# Boltzmann limit of the inversion-layer capacitance

A classical, non-degenerate inversion layer whose mobile charge $Q$ per area far exceeds the depletion charge obeys

$$Q\propto\exp\!\left(\frac{q\psi_s}{2kT}\right),\qquad C_s=\frac{qQ}{2kT}, \tag{1}$$

where $\psi_s$ is the band bending toward inversion and $C_s$ is the semiconductor capacitance per area. A model with one basis function and one adjustable width reproduces both relations at every $Q$. The factor 2 arises because the layer narrows as it fills.

## Conventions

- The semiconductor is n-type, fills $x>0$ and has a uniform permittivity $\varepsilon$. The oxide interface is at $x=0$.
- The elementary charge is $q>0$, Boltzmann's constant is $k$ and the temperature is $T$.
- The electrostatic potential $\phi(x)$ is measured from the neutral bulk. Hole inversion has $\phi_s=\phi(0)<0$, so we use $\psi=-\phi$ and $u=q\psi/kT$, both positive at the surface. A subscript $s$ on $\psi$, $u$ or $p$ marks the surface value.
- Holes and electrons are in equilibrium with the bulk and follow Boltzmann statistics: $p=p_0e^{u}$ and $n=n_0e^{-u}$, with bulk densities $p_0$ and $n_0$.
- The total semiconductor charge per area is $Q_s=Q+Q_d$, the sum of the hole charge $Q=qN$ and the depletion charge $Q_d$. The quasi-static capacitance is $C_s=dQ_s/d\psi_s$.

## The one-mode model

### Free energy

The model keeps the holes as the sole space charge, so $Q_s=Q$ and $N=\int_0^\infty p\,dx$. The bulk density $p_0$ remains as the reference density in Boltzmann's law. With the field vanishing at infinity, Gauss's law gives its magnitude as

$$|E(x)|=\frac{q}{\varepsilon}\int_x^\infty p(x')\,dx' .$$

The free energy per area is that of an ideal gas plus the field energy inside the semiconductor:

$$\mathcal F=kT\int_0^\infty p\left(\ln\frac{p}{p_0}-1\right)dx+\frac{\varepsilon}{2}\int_0^\infty E^2\,dx. \tag{2}$$

A hole added at depth $x$ raises the field between $0$ and $x$ and leaves it unchanged beyond. Since $\int_0^x|E|\,dx'=\psi_s-\psi(x)$,

$$\frac{\delta\mathcal F}{\delta p(x)}=kT\ln\frac{p(x)}{p_0}+q\,[\psi_s-\psi(x)] .$$

Boltzmann's law makes the right side equal to $q\psi_s$ at every depth. The equilibrium profile therefore makes $\mathcal F$ stationary at fixed $N$. It is the minimum, because $p\ln p$ is convex and the field energy is a positive quadratic form in $p$. Along the family of minima,

$$q\psi_s=\frac{d\mathcal F}{dN},\qquad \frac{1}{C_s}=\frac{1}{q^2}\frac{d^2\mathcal F}{dN^2}. \tag{3}$$

In the one-mode model we minimise (2) within a restricted family of profiles and use (3) to define $\psi_s$ and $C_s$.

### Solution

Take a single exponential of width $a$:

$$p(x)=\frac{N}{a}\,e^{-x/a},\qquad |E(x)|=\frac{qN}{\varepsilon}\,e^{-x/a}.$$

The integrals in (2) give

$$\mathcal F(N,a)=NkT\left(\ln\frac{N}{ap_0}-2\right)+\frac{q^2N^2a}{4\varepsilon}. \tag{4}$$

The first term falls as the layer widens, and the second rises. Setting $\partial\mathcal F/\partial a=-NkT/a+q^2N^2/4\varepsilon$ to zero gives the equilibrium width

$$a=\frac{4\varepsilon kT}{q^2N}. \tag{5}$$

At this width the field energy is $NkT$, or $kT$ per hole, whatever the value of $N$.

Because $\mathcal F$ is stationary in $a$, the total derivative in (3) equals the partial derivative at fixed $a$:

$$q\psi_s=kT\left(\ln\frac{N}{ap_0}-1\right)+\frac{q^2Na}{2\varepsilon}. \tag{6}$$

Inserting (5) turns the last term into $2kT$, so that

$$q\psi_s=kT\left(\ln\frac{Q^2}{4\varepsilon kTp_0}+1\right).$$

Solving for $Q$ and differentiating, with $e$ the base of natural logarithms,

$$Q=\sqrt{\frac{4\varepsilon kTp_0}{e}}\;\exp\!\left(\frac{q\psi_s}{2kT}\right),\qquad C_s=\frac{qQ}{2kT}=\frac{2\varepsilon}{a}. \tag{7}$$

This is (1), obtained with no approximation beyond the choice of profile.

### Origin of the factor 2

The band bending controls the logarithm of a volume density, here $N/a$. By (5) the width varies as $1/N$, so the volume density varies as $N^2$. The sheet density consequently grows as the square root of the Boltzmann factor.

The same result can be assembled from three contributions to the derivative of (6), each evaluated at the width (5):

$$\frac{d(q\psi_s)}{dN}=\underbrace{\frac{kT}{N}}_{\text{entropy at fixed }a}+\underbrace{\frac{2kT}{N}}_{\text{field at fixed }a}-\underbrace{\frac{kT}{N}}_{\text{narrowing}}=\frac{2kT}{N}.$$

The last contribution is the product of $\partial(q\psi_s)/\partial a=kT/a$ and $da/dN=-a/N$. Keeping the entropy term alone would give $C_s=qQ/kT$. Freezing the width at its equilibrium value while $N$ varies would give $qQ/3kT$. The adjustable width is thus needed for (1).

## Changing the basis function

Replace the exponential by $p=(N/a)f(x/a)$, where $f\ge0$ and $\int_0^\infty f\,dt=1$. The shape enters (2) through two numbers, which we require to be finite:

$$\sigma=\int_0^\infty f\ln f\,dt,\qquad c=\frac12\int_0^\infty\left(\int_t^\infty f(t')\,dt'\right)^2dt .$$

The free energy becomes

$$\mathcal F=NkT\left(\ln\frac{N}{ap_0}-1+\sigma\right)+\frac{c\,q^2N^2a}{\varepsilon},$$

with its minimum at $a=\varepsilon kT/(cq^2N)$. The steps that led to (7) now give

$$Q=A\sqrt{2\varepsilon kTp_0}\;e^{u_s/2},\qquad A=\left(2c\,e^{\sigma+2}\right)^{-1/2}. \tag{8}$$

The shape changes the prefactor $A$ and leaves the exponent untouched. Every such basis function therefore yields $C_s=qQ/2kT$.

| Shape $f(t)$ | $\sigma$ | $c$ | $A$ |
|---|---|---|---|
| Box: $1$ for $0<t<1$, zero beyond | $0$ | $1/6$ | $\sqrt3/e$ = 0.637 |
| Exponential: $e^{-t}$ | $-1$ | $1/4$ | $\sqrt{2/e}$ = 0.858 |
| Algebraic: $(1+t)^{-2}$ | $-2$ | $1/2$ | $1$ |

The algebraic shape solves the unrestricted problem for holes alone. Poisson's equation for that problem is $u''=(q^2p_0/\varepsilon kT)\,e^u$, and substitution confirms the solution

$$u=u_s-2\ln\!\left(1+\frac{x}{\lambda}\right),\qquad p=\frac{p_s}{(1+x/\lambda)^2},\qquad \lambda^2=\frac{2\varepsilon kT}{q^2p_s}.$$

Integrating the profile gives $N=p_s\lambda$, and hence

$$Q=\sqrt{2\varepsilon kTp_s},\qquad \lambda=\frac{2\varepsilon kT}{qQ},\qquad C_s=\frac{\varepsilon}{\lambda}. \tag{9}$$

Half of the holes lie within $x<\lambda$. The layer thus has the capacitance of a slab of semiconductor whose thickness is the median hole depth. The exponential mode has $a=2\lambda$ and the same capacitance at equal $Q$. Its band bending is higher than that of (9) by the constant $(kT/q)(1-\ln2)$, which drops out of $dQ/d\psi_s$.

## The general statement: donors and electrons restored

Let the donors be uniform and fully ionised, with density $N_D=n_0-p_0$. The charge density is then $q[(p-p_0)+(n_0-n)]$, and Poisson's equation reads

$$\frac{d^2u}{dx^2}=\frac{q^2}{\varepsilon kT}\,G'(u),\qquad G(u)=p_0\,(e^u-u-1)+n_0\,(e^{-u}+u-1),$$

where $G'=dG/du$. Multiply by $du/dx$ and integrate from the bulk, where $u$ and $du/dx$ vanish. This gives $(du/dx)^2=2q^2G/\varepsilon kT$. Gauss's law at the surface and one differentiation then give

$$Q_s=\sqrt{2\varepsilon kT\,G(u_s)},\qquad C_s=\frac{qQ_s}{2kT}\,\frac{G'(u_s)}{G(u_s)}. \tag{10}$$

The hole charge is now the excess over the bulk, $Q=q\int(p-p_0)\,dx$, and the depletion charge is $Q_d=q\int(n_0-n)\,dx$. Changing the variable from $x$ to $u$,

$$Q=\sqrt{\frac{\varepsilon kT}{2}}\int_0^{u_s}\frac{p_0\,(e^u-1)}{\sqrt{G(u)}}\,du,\qquad Q_d=\sqrt{\frac{\varepsilon kT}{2}}\int_0^{u_s}\frac{n_0\,(1-e^{-u})}{\sqrt{G(u)}}\,du. \tag{11}$$

Since $G-G'=N_Du-2n_0(1-e^{-u})$, the ratio of the full capacitance to the one-mode value at the same hole charge is

$$R\equiv\frac{C_s}{qQ/2kT}=\left(1+\frac{Q_d}{Q}\right)\left[1-\frac{N_Du_s-2n_0\,(1-e^{-u_s})}{G(u_s)}\right]. \tag{12}$$

Now let $u_s$ grow at fixed doping. The integrand of $Q_d$ decays as $e^{-u/2}$, so $Q_d$ tends to a constant. Meanwhile $G$ approaches $p_0e^{u_s}$, so $Q$ approaches (8) with $A=1$. The ratio $Q_d/Q$ then falls as $e^{-u_s/2}$, while the square bracket in (12) differs from 1 by a term of order $u_se^{-u_s}$. Hence $R\to1$, which establishes (1) for $Q\gg Q_d$, and the leading correction is $R-1\simeq Q_d/Q$.

## Numbers for n-type Ge

Take $T$ = 300 K and $N_D$ = 10¹⁴ cm$^{-3}$. The compiled values for Ge are a band gap $E_g$ = 0.66 eV (Wing 2021) and a static dielectric constant of 16.2 (Ioffe Institute). The effective densities of states are assumed model parameters: $N_c$ = 10¹⁹ cm$^{-3}$ and $N_v$ = 5 × 10¹⁸ cm$^{-3}$. Results that depend on them belong to this model of Ge.

From $n_i^2=N_cN_v\,e^{-E_g/kT}=n_0p_0$ and $n_0-p_0=N_D$ we obtain $n_i$ = 2.02 × 10¹³ cm$^{-3}$, $n_0$ = 1.04 × 10¹⁴ cm$^{-3}$ and $p_0$ = 3.93 × 10¹² cm$^{-3}$.

### The one-mode layer

At a sheet density $N$ = 2 × 10¹¹ cm$^{-2}$, equations (5) and (7) give a width $a$ = 46.3 nm and a capacitance $C_s$ = 0.620 µF/cm². The median depth from (9) is $\lambda$ = 23.1 nm. These three values are independent of $N_c$, $N_v$ and $N_D$.

The band bending is 266 mV for the exponential mode and 258 mV for the algebraic profile, an offset of 7.93 mV. In both cases a tenfold increase of $Q$ takes a further $(2kT/q)\ln10$ = 119 mV.

### Comparison with the full solution

Three parameters measure the premises of (1). Dominance of the mobile charge requires $Q_d/Q\ll1$, and non-degeneracy requires $p_s/N_v\ll1$. As the premise of classical motion, we require the potential energy at the surface to change by much less than $kT$ over the thermal length $\ell$:

$$\eta=\frac{qQ_s\ell}{\varepsilon kT}\ll1,\qquad \ell=\frac{\hbar}{\sqrt{2mkT}}.$$

The model has a single parabolic hole band, whose mass $m$ is fixed by $N_v=2(mkT/2\pi\hbar^2)^{3/2}$. This gives $m$ = 0.341 free-electron masses and $\ell$ = 2.08 nm. The table follows from (10) to (12).

| Quantity | $\psi_s$ = 150 mV | 200 mV | 250 mV | 300 mV |
|---|---|---|---|---|
| $Q/q$ (cm$^{-2}$) | 1.53 × 10¹⁰ | 5.25 × 10¹⁰ | 1.56 × 10¹¹ | 4.32 × 10¹¹ |
| Full $C_s$ (µF/cm²) | 0.0701 | 0.195 | 0.523 | 1.38 |
| $qQ/2kT$ (µF/cm²) | 0.0475 | 0.163 | 0.484 | 1.34 |
| $R$ | 1.476 | 1.200 | 1.082 | 1.033 |
| $Q_d/Q$ | 0.869 | 0.275 | 0.095 | 0.035 |
| $p_s/N_v$ | 2.6 × 10⁻⁴ | 0.0018 | 0.012 | 0.086 |
| $\eta$ | 0.026 | 0.060 | 0.15 | 0.40 |

The ratio $R$ falls toward 1 from left to right. In the last column, $R-1$ agrees with its leading term $Q_d/Q$ to within a tenth of that term. The parameters $p_s/N_v$ and $\eta$ rise with the band bending, so the premises bound $Q$ from both sides. All three parameters are below $1/5$ at 250 mV. At 200 mV the depletion ratio exceeds $1/5$, and at 300 mV $\eta$ does.

The deviation $R-1$ falls and merges with its leading term $Q_d/Q$ as the band bending grows, while $\eta$ and $p_s/N_v$ rise. The curves are those of the full solution for this model of Ge at $T$ = 300 K and $N_D$ = 10¹⁴ cm$^{-3}$. All three parameters lie below the line at $1/5$ only in a narrow window that includes 250 mV, bounded by $Q_d/Q$ on the left and by $\eta$ on the right.

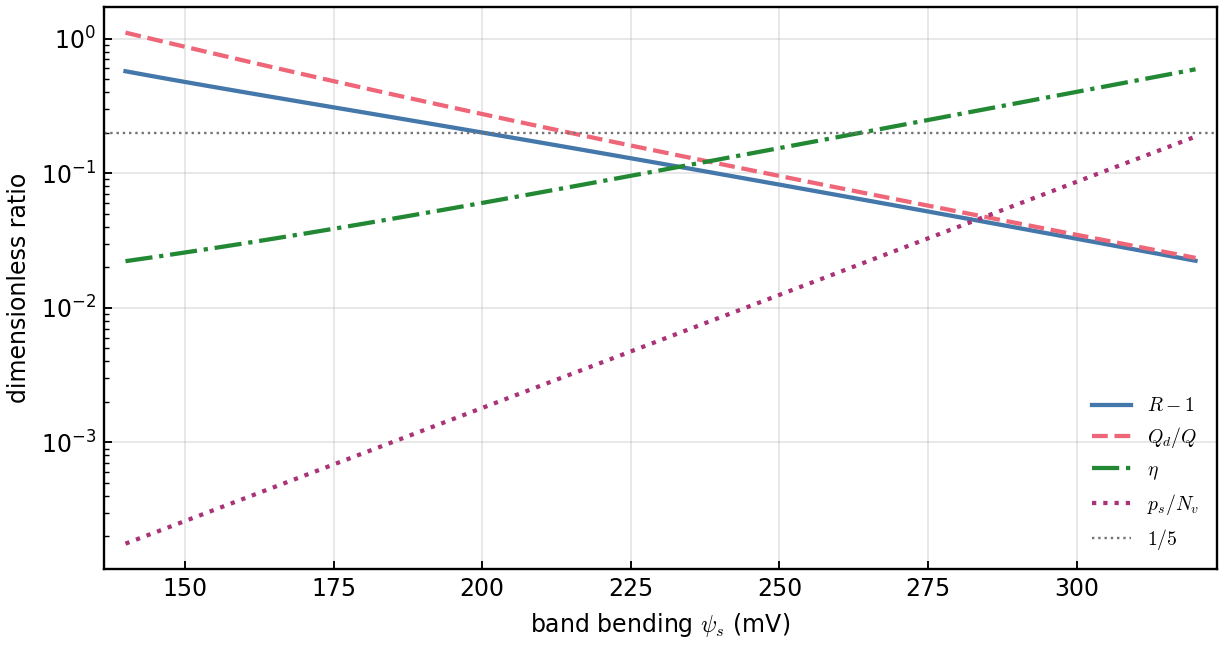

## The layer in a GeO₂/Al₂O₃ stack

Assume a model stack with 1 nm of GeO₂ of dielectric constant $\kappa_1$ = 6, beneath 3 nm of Al₂O₃ of dielectric constant $\kappa_2$ = 9. All four values are assumed. The gate is an ideal metal, there are no traps, and any fixed charges or dipoles are absorbed in the flat-band voltage $V_{FB}$. With $t_1$ and $t_2$ the two thicknesses, the oxide capacitance $C_{ox}=\varepsilon_0/(t_1/\kappa_1+t_2/\kappa_2)$ is 1.77 µF/cm².

The gate voltage $V_G$ satisfies $V_{FB}-V_G=\psi_s+Q_s/C_{ox}$. Differentiating with respect to $Q_s$ gives the gate capacitance as $1/C_g=1/C_s+1/C_{ox}$. In the limit (1),

$$\frac{C_g}{C_{ox}}=\frac{Q}{Q+Q_*},\qquad Q_*=\frac{2kT\,C_{ox}}{q}. \tag{13}$$

For this stack $Q_*/q$ = 5.71 × 10¹¹ cm$^{-2}$. At $N$ = 2 × 10¹¹ cm$^{-2}$, equation (13) gives $C_g/C_{ox}$ = 0.259.

In the same limit the capacitance can be written as $C_s=\eta\,\varepsilon/2\ell$. Requiring $\eta<1/5$ therefore restricts $C_s$ to less than 0.690 µF/cm² and $C_g/C_{ox}$ to less than 0.280. Throughout that range the inversion layer is the smaller of the two series capacitances of the model stack.

## Range of validity

Equation (1) rests on these premises:

- The semiconductor is a laterally uniform half-space of constant permittivity, and the carriers interact through the mean electrostatic potential.
- The holes stay in equilibrium with the bulk as the voltage changes.
- The holes are non-degenerate, $p_s\ll N_v$, and classical, $\eta\ll1$.
- The mobile charge dominates, $Q\gg Q_d$. Where this last premise is dropped, (10) to (12) give the capacitance for uniform, fully ionised donors.